# Monolayer leakage in atomic-layer epitaxy

## Statement

Triethylgallium is supplied to a GaAs surface during one exposure of length $t$. Every metal site is free at $t=0$. The premises are:

- A free site receives one gallium atom at rate $a>0$ and is then blocked by the ligands that arrive with it.
- A blocked site reopens at rate $k\ge 0$, in a single step.
- A reopened site accepts gallium again at the same rate $a$.
- Both rates are constant and do not depend on the neighbouring sites.

One monolayer means one deposited gallium atom per metal site. The mean number of monolayers deposited is

$$N(t)=\frac{ak}{a+k}\,t+\left(\frac{a}{a+k}\right)^2\left[1-e^{-(a+k)t}\right].$$

The part due to second and later deposits on the same site is the leakage

$$\Lambda(t)=N(t)-\left(1-e^{-at}\right).$$

This $N$ counts gallium. It is also the number of GaAs monolayers grown if the following arsenic step converts all of the deposited gallium to GaAs.

## Smallest model: one site, two states

Let $p(t)$ be the probability that the site is free. The blocked state has probability $1-p$, so

$$\dot p=-ap+k(1-p),\qquad p(0)=1.$$

The stationary value is $k/(a+k)$, and the deviation from it decays at rate $a+k$:

$$p(t)=\frac{k}{a+k}+\frac{a}{a+k}\,e^{-(a+k)t}.$$

Deposition takes place from the free state at rate $a$, so $\dot N=ap$ with $N(0)=0$. Integration gives

$$N(t)=a\int_0^t p(s)\,ds=\frac{ak}{a+k}\,t+\frac{a^2}{(a+k)^2}\left[1-e^{-(a+k)t}\right],$$

which is the stated law.

A site that has never been struck is free and is struck at rate $a$. It therefore has at least one deposit with probability $1-e^{-at}$. Subtracting this mean number of first deposits from $N$ leaves $\Lambda$. Expansion at small $t$ gives

$$\Lambda(t)=\frac{a^2k}{6}\,t^3+O(t^4).$$

The third power reflects the three events that a leaked atom needs: deposition, reopening and deposition again.

## Numbers

Take an exposure of 1.5 s with assumed rates $a=$ 2 s⁻¹ and $k=$ 5 s⁻¹. Since $k>a$, ligand loss is the faster step. The results belong to this model.

The long-time deposition rate $ak/(a+k)$ is 1.43 monolayers per second, and the initial transient adds at most $(a/(a+k))^2=$ 0.0816 monolayer. The table compares the same exposure with the two limits of $k$ at fixed $a$ and $t$.

| Ligand loss | $N$ | First deposits | $\Lambda$ |
|---|---:|---:|---:|
| $k=0$ | 0.950 | 0.950 | 0 |
| $k=$ 5 s⁻¹ | 2.22 | 0.950 | 1.27 |
| $k\to\infty$ | 3 | 0.950 | 2.05 |

For $k=0$ the law becomes $N=1-e^{-at}$, which saturates at one monolayer. For $k\to\infty$ it becomes $N=at$, and blocking no longer limits deposition.

Since $p>0$, $N$ increases steadily, and for $k>0$ it passes through one monolayer at a single time $t_1$. Here $t_1=$ 0.643 s. Setting $N(t_1)=1$ in the definition of leakage gives

$$\Lambda(t_1)=e^{-at_1}.$$

The right-hand side is the fraction of sites never struck, here 0.276. A mean deposit of one monolayer thus combines unstruck sites with an equal amount of leaked gallium.

The mean deposit $N(t)$ for $k=$ 5 s⁻¹ is compared with its limits $k=0$ and $k\to\infty$, all at $a=$ 2 s⁻¹. The curve for $k=0$ also gives the first deposits at any $k$, so the vertical distance from it to the middle curve is the leakage $\Lambda(t)$. This distance is very small at first and then widens, and the middle curve crosses one monolayer at $t_1$ while the first deposits stay below it.

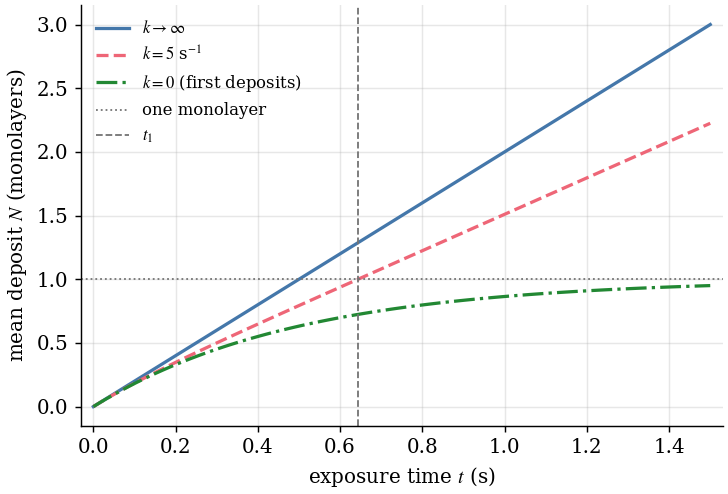

## Comparison with a surface of many sites

Two sites have four joint states, with F for free and B for blocked. The two states in which the first site is free obey

$$\dot p_{FF}=-2a\,p_{FF}+k\,(p_{FB}+p_{BF}),$$

$$\dot p_{FB}=a\,p_{FF}-(a+k)\,p_{FB}+k\,p_{BB}.$$

Their sum $p_1=p_{FF}+p_{FB}$ satisfies

$$\dot p_1=-a\,p_1+k\,(p_{BF}+p_{BB})=-a\,p_1+k\,(1-p_1),$$

which is the one-site equation. Solving the four-state system for the exposure above gives 2.22 monolayers per site, against 2.22 from the one-site law.

For $M$ sites, let $p_i$ be the probability that site $i$ is free. The premises give each $p_i$ the one-site equation and the same initial value, so $p_i=p$. The mean deposit per site then obeys

$$\dot N=\frac{1}{M}\sum_{i=1}^{M}a\,p_i=a\,p.$$

The one-site model therefore gives the mean deposit per site for every $M$.